# Choosing supercells for an adsorption energy

A polar adatom on a metal is calculated in periodic p(n×n) cells, each holding one adatom. Its copies repel, shifting the energy away from that of an isolated adatom. Three estimates of the isolated value are weighted sums of the energies from cells 4, 5 and 6.

The errors come from a model of polarizable point dipoles with one assumed polarizability and a copper-like lattice spacing. Each energy also carries independent random noise of 1 meV rms. The remaining repulsion error and the noise add in quadrature.

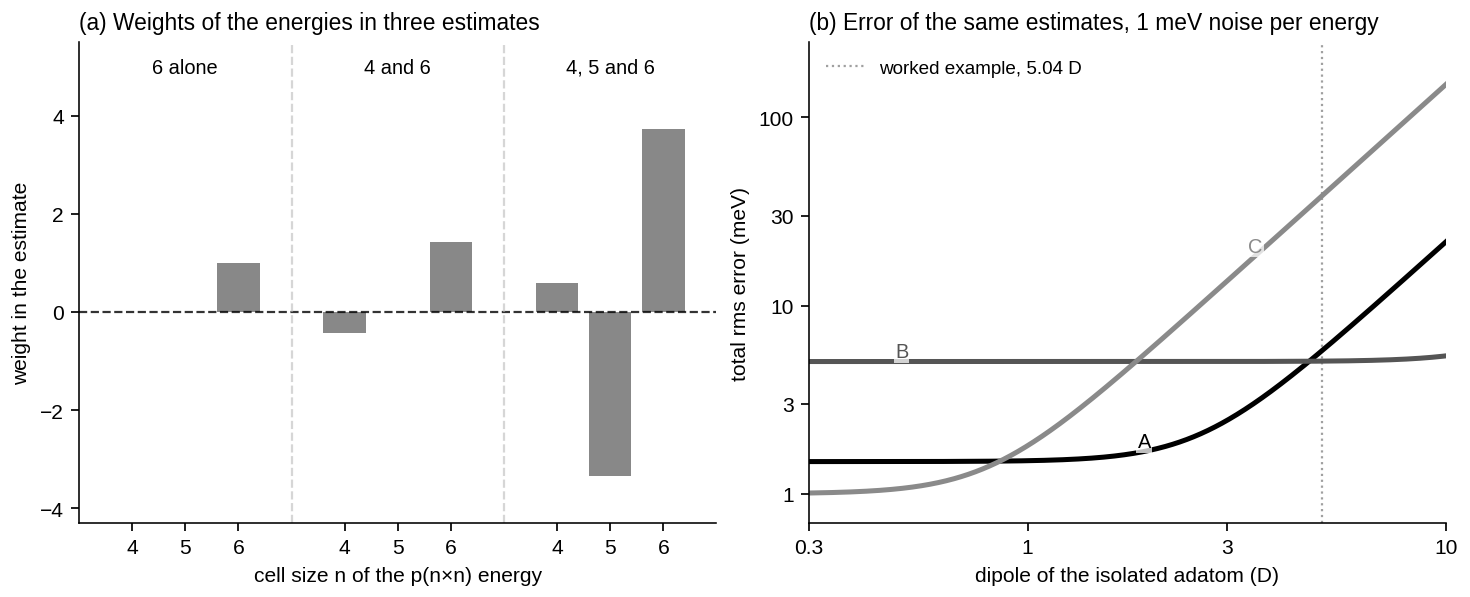

**Questions**

1. Match curves A, B and C to the three estimates, using the bars and the left ends of the curves.
2. Over which range of dipoles is each estimate the best?
3. For the dipole at the dotted line, the noise doubles to 2 meV per energy. Which estimate should you now use?

**Solution**

**1.** At small dipoles only noise remains. Independent errors add as squares, so 1 meV is multiplied by $g=\sqrt{\sum w_i^2}$, where $w_i$ are the bar heights:

- 6 alone: $g=1$
- 4 and 6: $g\approx\sqrt{0.4^2+1.4^2}\approx1.5$
- 4, 5 and 6: $g\approx\sqrt{0.6^2+3.3^2+3.7^2}\approx5.0$

The left ends, from bottom to top, follow this order: C, A, B.

**2.** Follow the lowest curve from left to right. Cell 6 alone wins until C crosses A, a little below 1 D. The pair wins from there until A crosses B, just left of the dotted line. Beyond that, up to 10 D, three cells win: their large weights amplify noise, but they cancel the repulsion best.

**3.** At the dotted line A reads about 6 meV. Its repulsion part is $\sqrt{6^2-1.5^2}\approx5.8$ meV, which the noise doesn't change. The noise part doubles to 3 meV, giving $\sqrt{5.8^2+3^2}\approx6.5$ meV.

B is almost all noise here, so it doubles to about 10 meV. C is already far above both. Use cells 4 and 6: doubling the noise has reversed the choice between A and B.